# The carbon budget of a one-micrometre wet oxide on the C-face of SiC

## The data

**Student:** I have a wet field oxide on the carbon face of silicon carbide, two thinner oxides from the same process, and a ceiling of $n_C$ = 10¹² cm$^{-2}$ for the carbon left at the interface. I am to find how much carbon the interface may retain, how much it captures, and how readily it loses it again. What is there to go on?

**Lecturer:** These readings. They are made for the exercise and rounded as data are, so what we infer from them belongs to the exercise's model. Here $X$ is the oxide thickness, and $n$ is the number per area of carbon atoms at the interface that are not part of the SiC lattice.

| Sample $i$ | $X_i$ (nm) | $n_i$ (cm$^{-2}$) | Error $\sigma_i$ (cm$^{-2}$) |
|---|---|---|---|
| 1 | 50 | 9.3 × 10¹¹ | 2 × 10¹⁰ |
| 2 | 100 | 1.43 × 10¹² | 3 × 10¹⁰ |
| 3, field oxide | 1000 | 2.12 × 10¹² | 4 × 10¹⁰ |

The field oxide also holds $S$ = 4.4 × 10¹⁸ oxygen atoms per cm², with an error of 10¹⁷ per cm². The thicknesses share one calibration factor, uncertain by 2 %, and we take their ratios as free of error. All errors are standard deviations and are independent. I write $\epsilon$ for a relative error: $\epsilon_i=\sigma_i/n_i$ for the carbon readings, $\epsilon_S$ for the oxygen and $\epsilon_X$ for the calibration.

## The budget

**Student:** Nothing there says how much carbon was released. Don't I need the reaction first?

**Lecturer:** You need a count. Take a flat interface, stoichiometric SiC, and stoichiometric SiO$_2$ with a uniform density $N_{\rm ox}$ of formula units, the same in all samples. Let every silicon atom taken from the crystal end up in the oxide. The oxide then contains $N_{\rm ox}X$ silicon atoms per area, and each had one carbon partner. The carbon released per area is

$$Q=N_{\rm ox}X .$$

**Student:** But steam could make carbon monoxide or carbon dioxide.

**Lecturer:** Balance both:

$$\mathrm{SiC+3H_2O\to SiO_2+CO+3H_2},\qquad \mathrm{SiC+4H_2O\to SiO_2+CO_2+4H_2}.$$

Each releases one carbon atom per SiO$_2$. Neither the product nor the crystal face enters the count.

Now define the retained fraction $f$ as the share of $Q$ that sits at the interface when growth ends. We take the starting surface as free of excess carbon, so $n=fQ$. The requirement $n<n_C$ becomes

$$f<f_{\max}=\frac{n_C}{N_{\rm ox}X}. \tag{1}$$

If carbon from the starting surface survived as well, we would have $n\ge fQ$, and (1) would still be necessary.

**Student:** I wasn't given $N_{\rm ox}$.

**Lecturer:** It is your first inferred parameter. There are two oxygen atoms per formula unit, so $N_{\rm ox}=S/(2X_3)$ = 2.20 × 10²² cm$^{-3}$, with relative error $\sqrt{\epsilon_S^2+\epsilon_X^2}$ = 3.0 %. That fills in the budget:

| Sample | $Q$ (cm$^{-2}$) | Allowed, $f_{\max}$ | Found, $f=n/Q$ |
|---|---|---|---|
| 1 | 1.1 × 10¹⁷ | 9.1 × 10⁻⁶ | 8.5 × 10⁻⁶ |
| 2 | 2.2 × 10¹⁷ | 4.5 × 10⁻⁶ | 6.5 × 10⁻⁶ |
| 3 | 2.2 × 10¹⁸ | 4.5 × 10⁻⁷ | 9.6 × 10⁻⁷ |

Since $Q_i=(S/2)(X_i/X_3)$, the calibration cancels from this table. The relative error of $f_{\max}$ is $\epsilon_S$ = 2.3 %, and that of $f$ is $\sqrt{\epsilon_i^2+\epsilon_S^2}$.

**Student:** Then the field oxide is the cleanest. Its retained fraction is 8.8 times smaller than that of sample 1.

**Lecturer:** But its allowance is 20 times smaller. It may keep one atom in 2.2 × 10⁶. Sample 1 meets the ceiling, and the other two miss it. For the field oxide $f/f_{\max}=n_3/n_C$ = 2.12 ± 0.04, a verdict from which $S$ cancels too.

**Student:** And the rest of the carbon has left the wafer?

**Lecturer:** It has left the interface. Carbon that escapes as gas and carbon that stays inside the oxide both count in $1-f$, and these readings do not separate them.

## A model with two unknowns

**Student:** Why not call $f$ the probability that a released atom sticks, and fit one number?

**Lecturer:** A constant $f$ demands $n_2=2n_1$, because $X_2=2X_1$. The readings give $2n_1-n_2$ = 4.3 × 10¹¹ cm$^{-2}$, with error $\sqrt{4\sigma_1^2+\sigma_2^2}$ = 5.0 × 10¹⁰ cm$^{-2}$. That is 8.6 standard deviations from zero.

So let captured carbon leave again. Suppose that each released atom is captured at the interface with probability $p$. While the oxide grows by $dX$, each captured atom is removed with probability $dX/\lambda$. We assume that the capture probability $p$ and the clearing length $\lambda$ are constant during growth and common to the three samples. Then

$$\frac{dn}{dX}=pN_{\rm ox}-\frac{n}{\lambda},\qquad n(0)=0 .$$

An atom captured at thickness $X'$ survives to $X$ with probability $e^{-(X-X')/\lambda}$. Adding up the survivors gives

$$n(X)=\int_0^X pN_{\rm ox}\,e^{-(X-X')/\lambda}\,dX'=n_\infty\left(1-e^{-u}\right), \tag{2}$$

with $u=X/\lambda$ and $n_\infty=pN_{\rm ox}\lambda$. The retained fraction is

$$f=p\,\frac{1-e^{-u}}{u}. \tag{3}$$

It tends to $p$ as $u\to0$ and falls as $p\lambda/X$ for large $u$.

**Student:** Now I have two unknowns inside a transcendental equation.

**Lecturer:** The doubled thickness untangles them. Put $u_i=X_i/\lambda$ and $q=e^{-u_1}$. Then $n_2/n_1=(1-q^2)/(1-q)=1+q$, and

$$q=\frac{n_2}{n_1}-1,\qquad \lambda=-\frac{X_1}{\ln q},\qquad n_\infty=\frac{n_1}{1-q},\qquad p=\frac{n_\infty}{N_{\rm ox}\lambda}. \tag{4}$$

A solution with finite positive $\lambda$ exists, and is unique, when $1<n_2/n_1<2$. Our readings lie in that range. They give $q$ = 0.538, $\lambda$ = 81 nm, $n_\infty$ = 2.01 × 10¹² cm$^{-2}$ and $p$ = 1.13 × 10⁻⁵.

## How the errors carry through

**Student:** The two readings are good to 2.2 % and 2.1 %. Can I quote about the same for the parameters?

**Lecturer:** Differentiate first. Let $\delta_1$, $\delta_2$, $\delta_S$ and $\delta_X$ be relative shifts of $n_1$, $n_2$, $S$ and the thickness scale, and work to first order in them. From (4),

$$\delta q=(1+q)(\delta_2-\delta_1),\qquad \delta u_1=-\frac{\delta q}{q}.$$

Insert these in $\lambda=X_1/u_1$ and $n_\infty=n_1/(1-q)$:

$$\frac{\delta\lambda}{\lambda}=A(\delta_2-\delta_1)+\delta_X,\qquad A=\frac{1+q}{q\,u_1}=\frac{1+e^{u_1}}{u_1},$$

$$\frac{\delta n_\infty}{n_\infty}=\delta_1+B(\delta_2-\delta_1),\qquad B=\frac{1+q}{1-q}.$$

With $\delta N_{\rm ox}/N_{\rm ox}=\delta_S-\delta_X$, the last relation in (4) gives

$$\frac{\delta p}{p}=\delta_1+(B-A)(\delta_2-\delta_1)-\delta_S .$$

The four shifts are independent, so their variances add, each weighted by its squared coefficient:

$$\epsilon_\lambda^2=A^2(\epsilon_1^2+\epsilon_2^2)+\epsilon_X^2,$$

$$\epsilon_\infty^2=(1-B)^2\epsilon_1^2+B^2\epsilon_2^2,$$

$$\epsilon_p^2=(1+A-B)^2\epsilon_1^2+(A-B)^2\epsilon_2^2+\epsilon_S^2 .$$

Here $A$ = 4.61 and $B$ = 3.33. The relative errors are 14 % for $\lambda$, 8.6 % for $n_\infty$ and 6.0 % for $p$.

**Student:** That can't be right. You computed $p$ from $n_\infty$ and $\lambda$, and it comes out better known than either. Adding the errors of its three factors in quadrature gives me 17 %.

**Lecturer:** Your sum treats the factors as independent, but they share readings. A high $n_2$ raises both $n_\infty$ and $\lambda$, and in their quotient the difference $B-A$ is what remains. A stretched thickness scale raises $\lambda$ and lowers $N_{\rm ox}$ by the same factor, so it drops out of $p$ altogether.

**Student:** The field oxide is the one I care about. Why not use a pair at 500 nm and 1000 nm?

**Lecturer:** With our $\lambda$, that pair would have $q$ = 0.0020. At the same relative errors of the readings, the error of $q$ would be 0.030, larger than $q$ itself. You could not tell $q$ from zero, and so could not tell $\lambda$ from zero.

The factor $A$ shows this. It diverges for thin pairs as $2/u_1$ and for thick pairs as $e^{u_1}/u_1$. Setting its derivative to zero gives $(u_1-1)e^{u_1}=1$, so among pairs with $X_2=2X_1$, at fixed relative errors of the readings, the one that determines $\lambda$ best has $u_1$ = 1.28 and $A$ = 3.59. Your thick pair has $A$ = 80.

## The field oxide as a test

**Student:** Still, two parameters from two readings tests nothing.

**Lecturer:** We have not used $n_3$ in the inversion. At the field-oxide thickness $e^{-u_3}$ = 4.1 × 10⁻⁶, so (2) predicts practically $n_\infty$, with its error: 2.01 × 10¹² ± 1.7 × 10¹¹ cm$^{-2}$. The reading is 2.12 × 10¹² cm$^{-2}$. The difference is 0.61 of their combined standard deviation, so the model passes. Keeping the retained fraction of sample 1 would have predicted 1.9 × 10¹³ cm$^{-2}$.

**Student:** Then the reading is more precise than the prediction, and we are wasting it.

**Lecturer:** So fit all three. With $g_i=1-e^{-u_i}$, minimise

$$\chi^2=\sum_{i=1}^{3}\frac{(n_i-n_\infty g_i)^2}{\sigma_i^2}.$$

At fixed $\lambda$ this is quadratic in $n_\infty$, with its minimum at

$$n_\infty=\frac{\sum_i n_ig_i/\sigma_i^2}{\sum_i g_i^2/\sigma_i^2}.$$

That leaves a numerical search in $\lambda$, which ends at $\chi^2$ = 0.33 for one degree of freedom.

For the errors, linearise the model about the best fit in $\theta=(\ln n_\infty,\ln\lambda)$. The derivatives of $n(X_i)/\sigma_i$ form the rows of a matrix $J$:

$$J_i=\frac{n_\infty}{\sigma_i}\left(g_i,\;-u_ie^{-u_i}\right).$$

Shifts $\delta z_i=\delta n_i/\sigma_i$ in the readings move the least-squares solution of the linearised model by $\delta\theta=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\delta z$. The $\delta z_i$ are independent and have unit variance, so the covariance matrix of $\theta$ is

$$V=(J^{\mathsf T}J)^{-1}J^{\mathsf T}J\,(J^{\mathsf T}J)^{-1}=(J^{\mathsf T}J)^{-1}.$$

The calibration and the oxygen reading enter as before:

$$\epsilon_\infty^2=V_{11},\qquad \epsilon_\lambda^2=V_{22}+\epsilon_X^2,\qquad \epsilon_p^2=V_{11}+V_{22}-2V_{12}+\epsilon_S^2 .$$

| Parameter | Samples 1 and 2 | Error (%) | All three samples | Error (%) |
|---|---|---|---|---|
| $n_\infty$ (cm$^{-2}$) | 2.01 × 10¹² | 8.6 | 2.12 × 10¹² | 1.9 |
| $\lambda$ (nm) | 81 | 14 | 87 | 4.2 |
| $p$ | 1.13 × 10⁻⁵ | 6.0 | 1.10 × 10⁻⁵ | 3.4 |

**Student:** You just told me that thick oxides say little about $\lambda$. Now one of them cuts its error by a factor of 3.3.

**Lecturer:** It does so by fixing $n_\infty$. Each thin sample then yields $\lambda$ through $e^{-u_i}=1-n_i/n_\infty$, and the thin pair no longer has to determine the plateau as well.

## What the ceiling demands

**Student:** The fitted $p$ is 24 times the field oxide's allowance. Must I reduce the capture probability by that factor?

**Lecturer:** No. The budget (1) limits $f$, the net share that remains. By (3), a share $1-f/p$ of the atoms ever captured is removed again, and for the field oxide that is 91 %. Combining (1) and (3) gives the condition on $p$:

$$p<p_{\max}=f_{\max}\,\frac{u}{1-e^{-u}}=\frac{n_C}{N_{\rm ox}\lambda\left(1-e^{-X/\lambda}\right)} .$$

At the fitted $\lambda$, the field oxide has $p_{\max}$ = 5.2 × 10⁻⁶. The capture probability must therefore fall by a factor of more than $p/p_{\max}=n(X_3)/n_C$ = 2.12.

**Student:** And if I leave the process alone and stop earlier?

**Lecturer:** The function (2) rises monotonically towards $n_\infty$, which exceeds $n_C$. It crosses the ceiling at

$$X^*=-\lambda\ln\left(1-\frac{n_C}{n_\infty}\right),$$

which is 56 nm at the best fit.

The oxide thickness $X$ runs along the logarithmic axis of the plot, which shows the readings and the function (2), once with the parameters from samples 1 and 2 and once with those fitted to all three. The best fit crosses the ceiling just beyond sample 1 and levels off at $n_\infty$ = 2.12 × 10¹² cm$^{-2}$. The field oxide lies far out on that plateau, so even halving its thickness would leave its interface carbon practically unchanged.

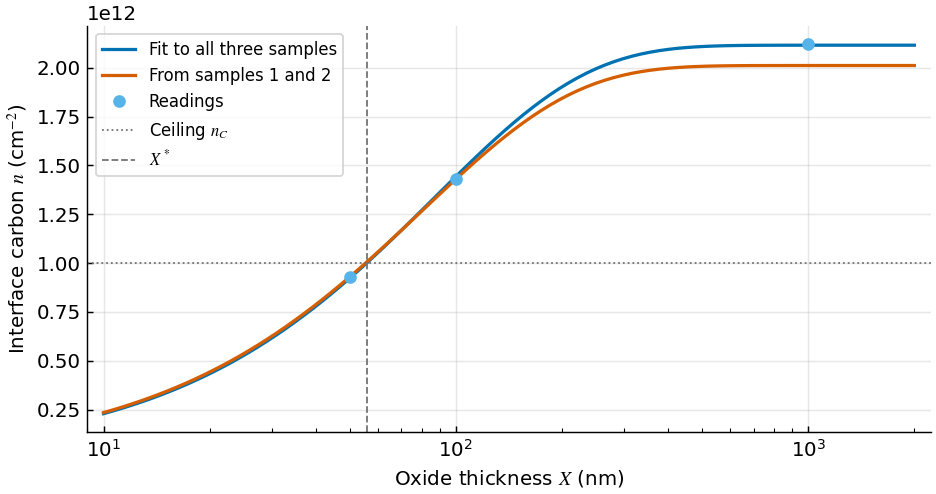

**Student:** So which conclusions survive if I reject your capture model?

**Lecturer:** The values of $p$, $\lambda$, $n_\infty$ and $X^*$ rest on constant capture and clearing. The budget rests on counting atoms. The field oxide has released 2.2 × 10¹⁸ carbon atoms per cm², so its interface must retain a fraction below 4.5 × 10⁻⁷ to meet the ceiling. According to the readings it retains 9.6 × 10⁻⁷.